# Occupation bounds and the dependence of the DFT+U energy on U

For a fixed electronic state the DFT+U energy is linear in $U$, but the state that minimises it changes with $U$. Bounds on the on-site occupations, combined with the minimum principle, fix the sign of the slope and the sense of curvature of the resulting energy. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises

**P1 (states).** The system is finite, or is a periodic supercell, with a fixed number of electrons and collinear spins $s=\uparrow,\downarrow$. For each spin the orbitals $\psi_{is}$ are orthonormal and their occupations obey $0\le f_{is}\le1$. A state $x$ consists of the orbitals and occupations, together with the nuclear positions if these are relaxed. The set $X$ of admissible states does not depend on $U$.

**P2 (projectors).** Each of $K$ corrected sites, labelled $I$, carries $M=2l+1$ localised functions $\phi^I_m$ of angular momentum $l$. They are orthonormal on each site, $\langle\phi^I_m|\phi^I_{m'}\rangle=\delta_{mm'}$, and are attached to the nuclei by a rule that does not contain $U$. The occupation matrix of site $I$ and spin $s$ is

$$n^{Is}_{mm'}=\sum_i f_{is}\,\langle\phi^I_m|\psi_{is}\rangle\langle\psi_{is}|\phi^I_{m'}\rangle . \tag{1}$$

**P3 (functional).** We take the rotationally invariant Dudarev form. The symbol $U\ge0$ stands for $U_{\rm eff}$, the on-site Coulomb parameter minus the exchange parameter, and has the same value on all corrected sites:

$$\mathcal E_U[x]=E_0[x]+U\,P[x],\qquad P[x]=\frac12\sum_{I,s}\mathrm{Tr}\big[n^{Is}(1-n^{Is})\big]. \tag{2}$$

The underlying functional $E_0$ does not contain $U$. We call the dimensionless quantity $P$ the penalty.

**P4 (minimum).** For every $U\ge0$ at least one state $x_U$ attains the global minimum,

$$E(U)=\min_{x\in X}\mathcal E_U[x]=\mathcal E_U[x_U]. \tag{3}$$

## 2. The eigenvalues of the occupation matrix

Fix one site and one spin, and drop their labels.

> **Predict.** The matrix $n$ is a sum over all occupied orbitals, however many there are. Can one of its eigenvalues exceed 1?

First take the complex conjugate of (1) with the indices interchanged. Since the $f_i$ are real,

$$n_{m'm}^*=\sum_i f_i\,\langle\psi_i|\phi_{m'}\rangle\langle\phi_m|\psi_i\rangle=n_{mm'} .$$

Thus $n$ is Hermitian. By the spectral theorem it has $M$ real eigenvalues $\lambda_k$ and an orthonormal set of eigenvectors.

Next take any column vector $c$ with $c^\dagger c=1$ and form the function $|\chi\rangle=\sum_m c_m|\phi_m\rangle$. By P2,

$$\langle\chi|\chi\rangle=\sum_{m,m'}c_m^*c_{m'}\,\delta_{mm'}=1 .$$

Inserting (1) into the quadratic form and carrying out the sums over $m$ and $m'$ gives

$$c^\dagger n\,c=\sum_i f_i\,\langle\chi|\psi_i\rangle\langle\psi_i|\chi\rangle=\sum_i f_i\,|\langle\psi_i|\chi\rangle|^2 .$$

Every term is non-negative because $f_i\ge0$. For an upper bound we use $f_i\le1$ and then Bessel's inequality, which applies because the $\psi_i$ are orthonormal:

$$0\le c^\dagger n\,c\le\sum_i|\langle\psi_i|\chi\rangle|^2\le\langle\chi|\chi\rangle=1 .$$

Choosing $c$ to be the $k$th eigenvector makes the quadratic form equal to $\lambda_k$. The answer to the question is therefore no:

$$0\le\lambda_k\le1 . \tag{4}$$

The proof involved one site at a time, so (4) holds even if projectors on different sites overlap.

## 3. Bounds on the penalty

> **Predict.** Which occupation matrix makes $\mathrm{Tr}[n(1-n)]$ largest, and which matrices make it vanish?

The trace can be evaluated in the eigenbasis of $n$. Completing the square in each term gives

$$\mathrm{Tr}[n(1-n)]=\sum_{k=1}^{M}\lambda_k(1-\lambda_k)=\frac M4-\sum_{k=1}^{M}\Big(\lambda_k-\frac12\Big)^2 .$$

By (4), each term of the first sum is non-negative. The last expression is $M/4$ minus a sum of squares. Hence, for each site and spin,

$$0\le\mathrm{Tr}[n(1-n)]\le\frac{2l+1}{4}. \tag{5}$$

The lower bound is reached precisely when every eigenvalue is 0 or 1, that is, when $n^2=n$. The upper bound is reached precisely when every eigenvalue is $1/2$, so that $n$ is half the unit matrix. Summing over $K$ sites and two spins, with the factor $1/2$ in (2), we obtain

$$0\le P[x]\le P_{\max}=\frac{K(2l+1)}{4}. \tag{6}$$

For one site with a d shell, $l=2$ and $P_{\max}=5/4$.

> **Predict.** If every orbital occupation $f_i$ is 0 or 1, must the penalty vanish?

It need not. Fill a single orbital $\psi=\sqrt w\,\phi_1+\sqrt{1-w}\,\xi$, where $0<w<1$ and $\xi$ is normalised and orthogonal to all the projectors, and leave all other orbitals empty. The matrix (1) then has the eigenvalue $w$, which contributes $w(1-w)/2>0$ to $P$.

> **Predict.** Does (5) survive if the projectors of one site are normalised but not orthogonal?

Take two projectors with a real overlap $\eta$, where $0<\eta<1$, and let both lie in the span of the fully occupied orbitals. The sum over $i$ in (1) then acts on them as the identity, so $n$ equals their overlap matrix, with eigenvalues $1+\eta$ and $1-\eta$. This gives

$$\mathrm{Tr}[n(1-n)]=-\eta(1+\eta)+\eta(1-\eta)=-2\eta^2<0 .$$

The orthogonality in P2 thus cannot be dropped from the proof.

## 4. The minimum energy does not decrease

Take $U_2>U_1\ge0$, with minimisers $x_1$ and $x_2$ and penalties $P_1=P[x_1]$ and $P_2=P[x_2]$.

> **Predict.** Raising $U$ adds energy to a fixed state, but the state can relax. Can relaxation bring $E(U_2)$ below $E(U_1)$? Try each minimiser as a trial state for the other problem.

Both states belong to the same set $X$, by P1. Using $x_1$ as a trial state at $U_2$, and the linearity of (2) in $U$, we find

$$E(U_2)\le\mathcal E_{U_2}[x_1]=E(U_1)+(U_2-U_1)P_1 .$$

Using $x_2$ as a trial state at $U_1$ gives

$$E(U_1)\le\mathcal E_{U_1}[x_2]=E(U_2)-(U_2-U_1)P_2 .$$

Together these inequalities enclose the energy change:

$$(U_2-U_1)\,P_2\;\le\;E(U_2)-E(U_1)\;\le\;(U_2-U_1)\,P_1 . \tag{7}$$

Three consequences follow.

1. Since $P_2\ge0$, we have $E(U_2)\ge E(U_1)$. Relaxation cannot reverse the rise, and the rise is strict if $P_2>0$.
2. Comparing the two ends of (7) gives $P_2\le P_1$. The penalty of the ground state does not increase with $U$. If it vanishes at some $U$, the energy is constant from there on.
3. Since $P_1\le P_{\max}$, the energy change is at most $P_{\max}(U_2-U_1)$. Thus $E(U)$ is Lipschitz continuous, even where the minimising state jumps.

## 5. The minimum energy is concave

> **Predict.** Each state $x$ defines a straight line $E_0[x]+UP[x]$ as a function of $U$. What shape has the lower envelope of all these lines?

Choose $0\le w\le1$, put $U_w=(1-w)U_1+wU_2$, and let $x_w$ be a minimiser at $U_w$. Linearity in $U$ at the fixed state $x_w$ gives

$$E(U_w)=(1-w)\,\mathcal E_{U_1}[x_w]+w\,\mathcal E_{U_2}[x_w].$$

By (3), each functional value on the right is at least the minimum at its own $U$. The weights are non-negative, so

$$E(U_w)\ge(1-w)\,E(U_1)+w\,E(U_2). \tag{8}$$

This is the definition of concavity: the curve lies on or above each of its chords. The argument required neither smoothness nor convexity of $E_0$. It did not use the sign of $P$ either. Concavity comes from the linearity in $U$ and the minimisation, whereas monotonicity also needs the occupation bound (4).

## 6. The slope

> **Predict.** The orbitals depend on $U$. Does their change contribute to $dE/dU$?

Fix $U>0$ and use a minimiser $x_U$ as a trial state at any other value $U'$:

$$E(U')-E(U)\le(U'-U)\,P[x_U].$$

Divide by $U'-U$. The inequality keeps its direction for $U'>U$ and reverses for $U'<U$. A concave function has a right derivative $E'_+$ and a left derivative $E'_-$ at every interior point of its interval, so the two limits $U'\to U$ exist and give

$$E'_+(U)\le P[x_U]\le E'_-(U). \tag{9}$$

For a concave function these two derivatives agree except at a countable set of points at most. Wherever they agree, (9) fixes the slope, and (6) bounds it:

$$\boxed{\;\frac{dE}{dU}=\frac12\sum_{I,s}\mathrm{Tr}\big[n^{Is}(1-n^{Is})\big],\qquad 0\le\frac{dE}{dU}\le\frac{K(2l+1)}{4}\;} \tag{10}$$

The matrices are those of the ground state at that $U$. The change of the orbitals contributes no further term. Because a Lipschitz function is the integral of its derivative, we also have

$$E(U)=E(0)+\int_0^U P[x_{U'}]\,dU' .$$

> **Predict.** Two states with different penalties are both global minima at some $U$. What happens to the slope there?

Equation (9) holds for both states. The left derivative is therefore at least the larger penalty, and the right derivative is at most the smaller one. The energy has a kink at which the slope drops.

## 7. Self-consistent solutions other than the global minimum

> **Predict.** Which of the two properties, non-negative slope or concavity, follows from self-consistency alone?

Describe the states near a self-consistent solution by independent real coordinates $q$. Choose them to preserve orthonormality and electron number, and hold fixed any occupations that sit at 0 or 1. Self-consistency then means stationarity, $\nabla_q\mathcal E_U=0$. Assume that $E_0$ and $P$ are twice continuously differentiable in $q$, and that the solution forms a differentiable branch $q(U)$ with energy $E_{\rm b}(U)$. The chain rule gives

$$\frac{dE_{\rm b}}{dU}=P+\nabla_q\mathcal E_U\cdot\frac{dq}{dU}=P\ge0 .$$

The slope formula (10) thus holds on every such branch.

For the curvature, differentiate the stationarity condition along the branch. With $H$ the Hessian of $\mathcal E_U$ in the coordinates $q$,

$$H\,\frac{dq}{dU}+\nabla_qP=0 .$$

If $H$ is invertible, we solve for $dq/dU$ and insert it into $dP/dU=\nabla_qP\cdot dq/dU$:

$$\frac{d^2E_{\rm b}}{dU^2}=-(\nabla_qP)^{\mathsf T}H^{-1}\,\nabla_qP . \tag{11}$$

At a local minimum with positive definite $H$, this is zero or negative. If $H$ has a negative eigenvalue, (11) does not fix the sign. The non-negative slope follows from stationarity, while the concavity argument needs stability as well.

## 8. The intercalation voltage

Consider a model electrochemical memory cell whose oxide layer takes up lithium from a lithium-metal electrode:

$$\mathrm{CoO_2}+\mathrm{Li}\longrightarrow\mathrm{LiCoO_2}.$$

Let $E_D$ and $E_L$ be the minimum energies per formula unit of the delithiated and lithiated oxide, each with one corrected d shell. We use the same $U$ for both. The energy per atom of the metal, $\mu_{\rm Li}$, contains no corrected site and is independent of $U$.

At zero temperature and pressure, the reversible electrical work equals the energy released. One electron passes through the circuit per lithium atom. With $e>0$ the elementary charge, the voltage averaged between the two compositions is therefore

$$eV(U)=E_D(U)+\mu_{\rm Li}-E_L(U). \tag{12}$$

> **Predict.** Both oxide energies are non-decreasing and concave. Does the voltage inherit either property?

Applying (10) to each oxide, at values of $U$ where both energies are differentiable, gives

$$e\,\frac{dV}{dU}=P_D-P_L,\qquad\Big|e\,\frac{dV}{dU}\Big|\le\frac54 . \tag{13}$$

The bound follows because each penalty lies between 0 and $5/4$. The voltage rises with $U$ if the delithiated oxide has the larger penalty. Its slope grows if $P_L$ falls faster than $P_D$. The premises settle neither comparison, as the following model shows.

## 9. Numerical illustration

### The model

The structure and all parameters below are assumed, and the results belong to the model rather than to the real compounds. Each of the five d orbitals couples to its own oxygen-like orbital, and all ten orbitals are orthonormal. With spin, this makes ten independent two-level channels. In the basis of d orbital and oxygen-like orbital, a channel has the Hamiltonian and density matrix

$$h=\begin{pmatrix}\Delta&-t\\-t&0\end{pmatrix},\qquad\gamma=\begin{pmatrix}n&b\\b^*&n_{\rm O}\end{pmatrix},\qquad t>0 .$$

Here $n$ is one eigenvalue of the site's occupation matrix. For each composition, $E_0$ is the sum of $\mathrm{Tr}(h\gamma)$ over the channels plus a constant. The admissible set is defined by fixed channel populations:

- Four channels, labelled $\sigma$, hold one electron each in both compositions. We assume $t_\sigma$ = 2 eV, with offsets $\Delta_L$ = 3 eV in the lithiated oxide and $\Delta_D$ = 1 eV in the delithiated oxide.
- Six channels, labelled $\pi$, have an assumed offset of zero and an assumed $t_\pi$ = 1 eV. All six hold two electrons in the lithiated oxide. In the delithiated oxide one of them holds a single electron.

The constants and $\mu_{\rm Li}$ enter through the voltage at $U=0$, for which we assume $V(0)$ = 3 V.

A channel with two electrons has $\gamma$ equal to the unit matrix, so it has no penalty and its energy is independent of $U$. A channel with one electron has $n_{\rm O}=1-n$ and the energy

$$\varepsilon=\Delta\,n-2t\,\mathrm{Re}\,b+\frac U2\,n(1-n).$$

The eigenvalues of $\gamma$ are the occupations $f_i$. They sum to 1, so P1 is equivalent to $\det\gamma\ge0$, or $|b|^2\le n(1-n)$. At given $n$ the energy is lowest for $b=\sqrt{n(1-n)}$. Writing $n=\sin^2(\theta/2)$ with $0\le\theta\le\pi$, we obtain the channel energy and channel penalty

$$\varepsilon(\theta)=\frac\Delta2(1-\cos\theta)-t\sin\theta+U\,p(\theta),\qquad p(\theta)=\frac{\sin^2\theta}{8}. \tag{14}$$

### The singly occupied π channel

> **Predict.** With $\Delta=0$, the electron is shared equally at $U=0$. Does it stay so as $U$ grows?

Put $y=\sin\theta$, so that $\varepsilon=-t_\pi y+Uy^2/8$ on $0\le y\le1$. For $U>0$ this parabola has its vertex at $y=4t_\pi/U$. The minimum stays at $y=1$ until the vertex enters the interval, at $U=4t_\pi$ = 4 eV. Substitution gives

$$\varepsilon_\pi=\begin{cases}-t_\pi+U/8,&U\le4t_\pi,\\-2t_\pi^2/U,&U\ge4t_\pi,\end{cases}\qquad p_\pi=\begin{cases}1/8,&U\le4t_\pi,\\2t_\pi^2/U^2,&U\ge4t_\pi.\end{cases} \tag{15}$$

Above the threshold, $y<1$ and the sharing is unequal. In both ranges $d\varepsilon_\pi/dU=p_\pi$, as (10) requires.

### The σ channels

For $\Delta>0$ and $\theta>\pi/2$, we have $\varepsilon(\theta)-\varepsilon(\pi-\theta)=-\Delta\cos\theta>0$. The global minimum therefore lies at $\theta\le\pi/2$. Differentiating (14) gives

$$\frac{d\varepsilon}{d\theta}=\frac{\sin\theta\cos\theta}{4}\,\big[U-u(\theta)\big],\qquad u(\theta)=\frac{4t_\sigma}{\sin\theta}-\frac{2\Delta}{\cos\theta}. \tag{16}$$

On $0<\theta<\pi/2$ the function $u$ falls strictly from $+\infty$ to $-\infty$. The derivative thus changes sign once, from negative to positive, and the single root of $u(\theta)=U$ is the global minimum. Call this root $\theta_L$ or $\theta_D$, according to the offset used.

### Results

Adding the channels gives $P_L=4p(\theta_L)$ and $P_D=4p(\theta_D)+p_\pi$. Up to constants, $E_L=4\varepsilon(\theta_L)$ and $E_D=4\varepsilon(\theta_D)+\varepsilon_\pi$. With $\delta E=E(U)-E(0)$, equation (12) becomes $V=V(0)+(\delta E_D-\delta E_L)/e$.

> **Predict.** Given $\Delta_D<\Delta_L$, does the model voltage rise or fall with $U$?

A smaller offset raises $u(\theta)$ at every angle, so $\theta_D>\theta_L$ and $p(\theta_D)>p(\theta_L)$. Since $p_\pi$ is positive too, $P_D>P_L$, and by (13) the voltage rises at every $U$. Solving $u(\theta)=U$ numerically gives these values:

| $U$ (eV) | $P_L$ | $P_D$ | $\delta E_L$ (eV) | $\delta E_D$ (eV) | $V$ (V) | $dV/dU$ (V/eV) |
|---|---|---|---|---|---|---|
| 0 | 0.320 | 0.596 | 0 | 0 | 3.000 | 0.276 |
| 2 | 0.271 | 0.576 | 0.592 | 1.174 | 3.582 | 0.305 |
| 4 | 0.221 | 0.538 | 1.083 | 2.293 | 4.210 | 0.317 |
| 6 | 0.177 | 0.402 | 1.480 | 3.224 | 4.744 | 0.225 |
| 8 | 0.141 | 0.299 | 1.796 | 3.921 | 5.125 | 0.158 |

Both penalties lie between 0 and $5/4$ and fall as $U$ grows. Both energies rise, by a smaller amount in each successive step. Between $U$ = 4 eV and 6 eV, inequality (7) confines the rise of $E_D$ to the range from 0.804 eV to 1.076 eV, and the computed rise is 0.931 eV.

> **Predict.** Use the last column to decide whether $V(U)$ is concave. Would the voltage still rise at $U=0$ if the two offsets were interchanged?

The slope first grows from 0.276 to 0.317 V/eV and then falls to 0.158 V/eV. The model voltage is therefore neither concave nor convex over this range. Interchanging the offsets interchanges $\theta_L$ and $\theta_D$, which makes the initial slope negative, -0.026 V/eV. Each total energy is non-decreasing and concave in $U$, but their difference, the voltage, need have neither property.

The penalties $P_D$ and $P_L$ and their difference $e\,dV/dU$ are plotted against $U$ for $t_\sigma$ = 2 eV, $t_\pi$ = 1 eV, $\Delta_L$ = 3 eV and $\Delta_D$ = 1 eV. Each penalty is positive and falls steadily, as the slope of a rising, concave energy must, whereas their difference first grows and then falls. The corner at $U=4t_\pi$ = 4 eV marks where the singly occupied π channel stops sharing its electron equally and its penalty begins to drop.

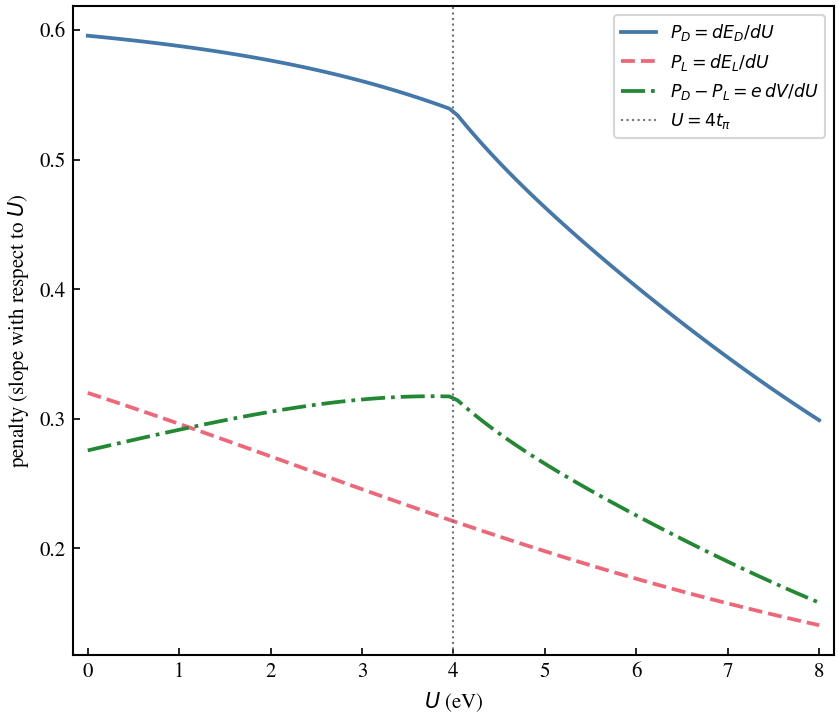

